Dear colleague,

Three absorption spectra of a uniaxial crystal can tell you whether a line is electric-dipole or magnetic-dipole, and what symmetry its upper level has. I derive the rules here, with their refractive-index factors, and then apply them to the ${}^7F_0\to{}^5D_1$ transition of Eu³⁺ in a model wurtzite nitride.

## Premises

I use SI units, put $z$ along the optic axis $c$, and write $c_0$ for the speed of light in vacuum. The results hold under five premises.

1. The host is transparent, non-magnetic and not optically active. Its relative permittivity is $\mathrm{diag}(n_o^2,n_o^2,n_e^2)$, constant across a line.
2. The ions are dilute enough to leave the waves of the host unchanged apart from a slow attenuation. The light is weak enough for first-order perturbation theory.
3. There are $N$ ions per unit volume in the lower level, spread equally over its $g$ states, and the upper level is empty. Each line has one profile $\phi(\omega)$ for all polarisations, with $\int\phi\,d\omega=1$.
4. The ions occupy equivalent sites whose point group contains a rotation about $c$ of order $p\ge3$. There is no static magnetic field or magnetic order, so time reversal maps each level onto itself.
5. The coupling to light is $V=-\mathbf d\cdot\mathbf E-\mathbf m\cdot\mathbf B$, with quadrupole and higher terms left out. The effective electric moment $\mathbf d$ includes the local-field correction; under the site group it is a polar vector, and it is even under time reversal. The magnetic moment $\mathbf m$ is an axial vector, odd under time reversal. Both are Hermitian.

## The three waves

Take a wave travelling along the unit vector $\boldsymbol\kappa$, linearly polarised along a principal direction $\mathbf e\perp\boldsymbol\kappa$. Faraday's law gives its magnetic field:

$$\mathbf E=E_0\,\mathbf e\cos\psi,\qquad \mathbf B=\frac{nE_0}{c_0}\,\mathbf b\cos\psi,\qquad \mathbf b=\boldsymbol\kappa\times\mathbf e,$$

where $\psi=\omega(n\,\boldsymbol\kappa\cdot\mathbf r/c_0-t)$. The Ampère–Maxwell law then requires $n^2$ to equal the permittivity along $\mathbf e$. Averaging the Poynting vector over a period gives the intensity

$$I=\tfrac12\,n\,\varepsilon_0c_0E_0^2. \tag{1}$$

Your three spectra correspond to the following choices; $\mathbf H$ is parallel to $\mathbf B$ by premise 1.

| Spectrum | $\boldsymbol\kappa$ | $\mathbf e$ | $\mathbf b$ | Index | Fields |
|---|---|---|---|---|---|
| axial | $\hat z$ | $\hat x$ | $\hat y$ | $n_o$ | $E\perp c,\ H\perp c$ |
| $\sigma$ | $\hat x$ | $\hat y$ | $\hat z$ | $n_o$ | $E\perp c,\ H\parallel c$ |
| $\pi$ | $\hat x$ | $\hat z$ | $-\hat y$ | $n_e$ | $E\parallel c,\ H\perp c$ |

Relative to $c$, the axial wave shares its electric orientation with $\sigma$ and its magnetic orientation with $\pi$.

## From the coupling to the line area

For an ion at the origin, $V=-E_0[F+(n/c_0)G]\cos\omega t$, with $F=\mathbf d\cdot\mathbf e$ and $G=\mathbf m\cdot\mathbf b$. The part of the cosine that drives absorption has amplitude $1/2$. Fermi's golden rule, averaged over lower states $l$ and summed over upper states $u$, therefore gives the rate

$$W=\frac{\pi E_0^2}{2\hbar^2}\,S\,\phi(\omega),\qquad S=\frac1g\sum_{l,u}\left|\langle u|F+\frac{n}{c_0}G|l\rangle\right|^2. \tag{2}$$

The power absorbed per unit volume is $N\hbar\omega W=\alpha I$, which defines the absorption coefficient $\alpha$. Inserting (1) and (2), I obtain

$$\alpha(\omega)=Q\,\omega\,\phi(\omega),\qquad Q=\int\frac{\alpha\,d\omega}{\omega}=K\frac Sn,\qquad K=\frac{\pi N}{\varepsilon_0\hbar c_0}. \tag{3}$$

I call $Q$ the line area. Since $\phi$ is common to the three spectra, equal areas mean coincident lines.

## Time reversal removes the interference

Let $P_l$ and $P_u$ project onto the two levels. Expanding the square in (2) gives

$$gS=\mathrm{Tr}(P_lFP_uF)+\frac{n^2}{c_0^2}\mathrm{Tr}(P_lGP_uG)+\frac{2n}{c_0}\,\mathrm{Re}\,X,$$

where $X=\mathrm{Tr}(P_lFP_uG)$. Time reversal is antiunitary, so applying it to an operator turns the trace into its complex conjugate. It leaves both projectors and $F$ unchanged and reverses $G$, because $\mathbf e$ and $\mathbf b$ are real. Hence $X^*=-X$ and $\mathrm{Re}\,X=0$. For linearly polarised light the electric and magnetic strengths add:

$$S=\mathbf e\cdot D\,\mathbf e+n^2\,\mathbf b\cdot M\,\mathbf b, \tag{4}$$

$$D_{jk}=\frac1g\mathrm{Re}\,\mathrm{Tr}(P_ld_jP_ud_k),\qquad M_{jk}=\frac1{gc_0^2}\mathrm{Re}\,\mathrm{Tr}(P_lm_jP_um_k).$$

Exchanging $j$ and $k$ conjugates each trace, so both tensors are symmetric.

## The axis leaves four strengths

The site rotation through $\theta=2\pi/p$ commutes with both projectors and turns $\mathbf d$ and $\mathbf m$ as vectors. It must therefore leave $D$ and $M$ unchanged. It also turns the pair $(D_{xz},D_{yz})$ through $\theta$, and the pair $(D_{xx}-D_{yy},\,2D_{xy})$ through $2\theta$. For $p\ge3$ neither angle is a multiple of $2\pi$, so both pairs vanish. The same argument applies to $M$, and

$$D=\mathrm{diag}(D_\perp,D_\perp,D_\parallel),\qquad M=\mathrm{diag}(M_\perp,M_\perp,M_\parallel).$$

All directions perpendicular to $c$ are thus equivalent, and you may record the axial spectrum with unpolarised light. Substituting the three waves into (3) and (4) gives

$$\begin{aligned}Q_{\rm ax}&=K\left(D_\perp/n_o+n_oM_\perp\right),\\ Q_\sigma&=K\left(D_\perp/n_o+n_oM_\parallel\right),\\ Q_\pi&=K\left(D_\parallel/n_e+n_eM_\perp\right).\end{aligned} \tag{5}$$

## The test of multipolarity

Two differences follow from (5), one free of $D$ and the other free of $M$:

$$Q_{\rm ax}-Q_\sigma=Kn_o(M_\perp-M_\parallel),\qquad \frac{Q_{\rm ax}}{n_o}-\frac{Q_\pi}{n_e}=K\left(\frac{D_\perp}{n_o^2}-\frac{D_\parallel}{n_e^2}\right). \tag{6}$$

**For an electric-dipole line** ($M=0$) the axial spectrum coincides with $\sigma$.

**For a magnetic-dipole line** ($D=0$) the axial spectrum coincides with $\pi$ multiplied by $n_o/n_e$.

In reading these rules backwards, you can conclude from a nonzero first difference that a magnetic moment contributes, and from a nonzero second difference that an electric moment does. A zero difference proves less: $Q_{\rm ax}=Q_\sigma$ also holds when $M_\perp=M_\parallel\ne0$. Site symmetry can exclude that case, as I show next.

## The symmetry of the upper level

By the selection-rule theorem of group theory, a matrix element vanishes unless the upper representation $\Gamma_u$ occurs in $\Gamma_{\rm op}\otimes\Gamma_l$, the product of those of the operator and the lower level. I work this out for an ion with an even number of electrons at a $C_{3v}$ site, whose characters are:

| Representation | identity | $2C_3$ | $3\sigma_v$ | Components |
|---|---|---|---|---|
| $\mathrm A_1$ | 1 | 1 | 1 | $d_z$ |
| $\mathrm A_2$ | 1 | 1 | −1 | $m_z$ |
| $\mathrm E$ | 2 | −1 | 0 | $(d_x,d_y)$, $(m_x,m_y)$ |

The last column follows because a polar vector has characters $(3,0,1)$ and an axial vector $(3,0,-1)$; a vertical mirror preserves $d_z$ and reverses $m_z$. Multiplying characters gives the product table: $\mathrm A_1\otimes\Gamma=\Gamma$ for every $\Gamma$, and

$$\mathrm A_2\otimes\mathrm A_2=\mathrm A_1,\qquad \mathrm A_2\otimes\mathrm E=\mathrm E,\qquad \mathrm E\otimes\mathrm E=\mathrm A_1+\mathrm A_2+\mathrm E.$$

From an $\mathrm A_1$ lower level, the upper level must therefore transform like the component that drives the line. With (5), this gives:

| Upper level | Nonzero strength | Axial | $\sigma$ | $\pi$ |
|---|---|---|---|---|
| $\mathrm A_1$ | $D_\parallel$ | absent | absent | present |
| $\mathrm A_2$ | $M_\parallel$ | absent | present | absent |
| $\mathrm E$ | $D_\perp$ | present | present | absent |
| $\mathrm E$ | $M_\perp$ | present | absent | present |
| $\mathrm E$ | $D_\perp$ and $M_\perp$ | present | present | present |

The five patterns are distinct, so a resolved line from an $\mathrm A_1$ level reveals both its multipolarity and its upper representation. No row has parallel and perpendicular strengths together, which removes the ambiguity in (6). Without the axial spectrum you could not distinguish the first row from the fourth, or the second from the third.

For an $\mathrm E$ upper level, $D_\parallel=M_\parallel=0$. Its $\sigma$ line is then purely electric and its $\pi$ line purely magnetic, and (5) yields a check on your data:

$$Q_{\rm ax}=Q_\sigma+\frac{n_o}{n_e}Q_\pi. \tag{7}$$

## The isotropic strength

I define the isotropic strengths as the averages of $\mathbf e\cdot D\,\mathbf e$ and $\mathbf b\cdot M\,\mathbf b$ over all directions. The average of $e_je_k$ over a sphere is $\delta_{jk}/3$, so

$$\bar D=\frac{2D_\perp+D_\parallel}{3},\qquad \bar M=\frac{2M_\perp+M_\parallel}{3}.$$

Solving (5) for a line of one multipolarity gives

$$\bar D=\frac{2n_oQ_\sigma+n_eQ_\pi}{3K}\quad\text{(electric)},\qquad \bar M=\frac{Q_\sigma/n_o+2Q_\pi/n_e}{3K}\quad\text{(magnetic)}. \tag{8}$$

Once the indices are removed, the weighting is $(2\sigma+\pi)/3$ for an electric-dipole line and $(\sigma+2\pi)/3$ for a magnetic-dipole line. If $n_o=n_e=n$, adding the three equations (5) gives a rule that covers mixed lines as well:

$$\frac{Q_{\rm ax}+Q_\sigma+Q_\pi}{3}=K\left(\frac{\bar D}{n}+n\bar M\right).$$

## Illustration: Eu³⁺, ${}^7F_0\to{}^5D_1$

For the model nitride I assume $C_{3v}$ sites with their threefold axes along $c$, indices $n_o$ = 2.3 and $n_e$ = 2.4, and $N$ = 10¹⁹ cm⁻³ ions in ${}^7F_0$. The numbers below belong to this model.

Both levels derive from the even configuration $4f^6$. The $J=0$ level is therefore $\mathrm A_1$. The $J=1$ level transforms as an axial vector and splits into $\mathrm A_2$, with Cartesian state $|z\rangle$, and $\mathrm E$, with states $|x\rangle$ and $|y\rangle$. I assume that the two lines are resolved.

I take the magnetic matrix elements to be those between states of definite $J$. The Wigner–Eckart theorem then gives $|\langle j|m_k|0\rangle|=m_0\delta_{jk}$, so $M_\parallel$ of the $\mathrm A_2$ line and $M_\perp$ of the $\mathrm E$ line both equal $m_0^2/c_0^2$. I assume $m_0$ = 0.08 $\mu_B$, where $\mu_B$ is the Bohr magneton. The site group also permits an electric strength $D_\perp=d_0^2$ on the $\mathrm E$ line, for which I compare $d_0=0$ with an assumed $d_0$ = 0.001 debye. Equation (5) gives these areas:

| Line | $Q_{\rm ax}$ (cm⁻¹) | $Q_\sigma$ (cm⁻¹) | $Q_\pi$ (cm⁻¹) |
|---|---|---|---|
| $\mathrm A_2$ | 0 | 1.58 × 10⁻⁵ | 0 |
| $\mathrm E$, $d_0=0$ | 1.58 × 10⁻⁵ | 0 | 1.65 × 10⁻⁵ |
| $\mathrm E$, $d_0\ne0$ | 2.12 × 10⁻⁵ | 5.43 × 10⁻⁶ | 1.65 × 10⁻⁵ |

To turn an area into a peak height, assume a Gaussian profile centred at the wavenumber $\tilde\nu_0$ = 19000 cm⁻¹, with full width at half maximum $\Delta\tilde\nu$ = 2 cm⁻¹. By (3), the absorption coefficient at the centre is $2\sqrt{\ln2/\pi}\;Q\,\tilde\nu_0/\Delta\tilde\nu$, which is 0.141 cm⁻¹ for the $\mathrm A_2$ line in $\sigma$.

With $d_0=0$, the $\mathrm E$ line passes the magnetic test: its $\pi$ area exceeds its axial area by 4.3 per cent, which is the factor $n_e/n_o$. The magnetic form of (8) gives $c_0^2\bar M$ = 0.00213 $\mu_B^2$ for $\mathrm A_2$ and 0.00427 $\mu_B^2$ for $\mathrm E$, in the ratio $1:2$ of their degeneracies. Applying the electric weights $(2\sigma+\pi)/3$ to the same index-corrected areas would reverse that ratio. If you added the two lines together, you would find $Q_{\rm ax}=Q_\sigma$ for a purely magnetic transition, so apply the test to each resolved component.

With $d_0\ne0$, the $\mathrm E$ line appears in all three spectra, and (7) separates its two parts. The magnetic share of its axial area is $n_oQ_\pi/(n_eQ_{\rm ax})$ = 74.4 per cent, and the electric share is $Q_\sigma/Q_{\rm ax}$ = 25.6 per cent.

The electric moment $d_0$ is varied in the figure, which shows the three areas of the $\mathrm E$ line with $m_0$ = 0.08 $\mu_B$, $n_o$ = 2.3, $n_e$ = 2.4 and $N$ = 10¹⁹ cm⁻³ held fixed. The $\pi$ area stays constant and the $\sigma$ area grows as $d_0^2$, while the axial area starts just below $\pi$ and runs above $\sigma$ by the constant amount $n_oQ_\pi/n_e$, as (7) requires. The electric and magnetic shares of the axial area are equal at the marked value $d_0=n_om_0/c_0$ = 0.0017 debye.

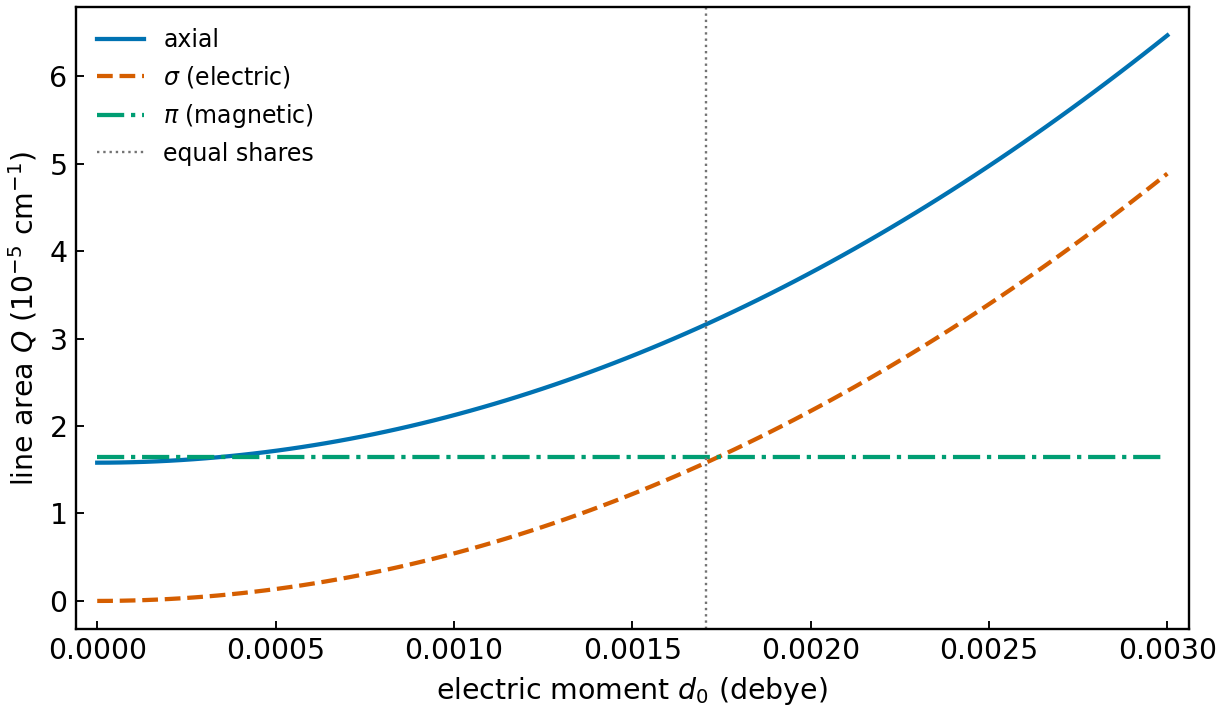

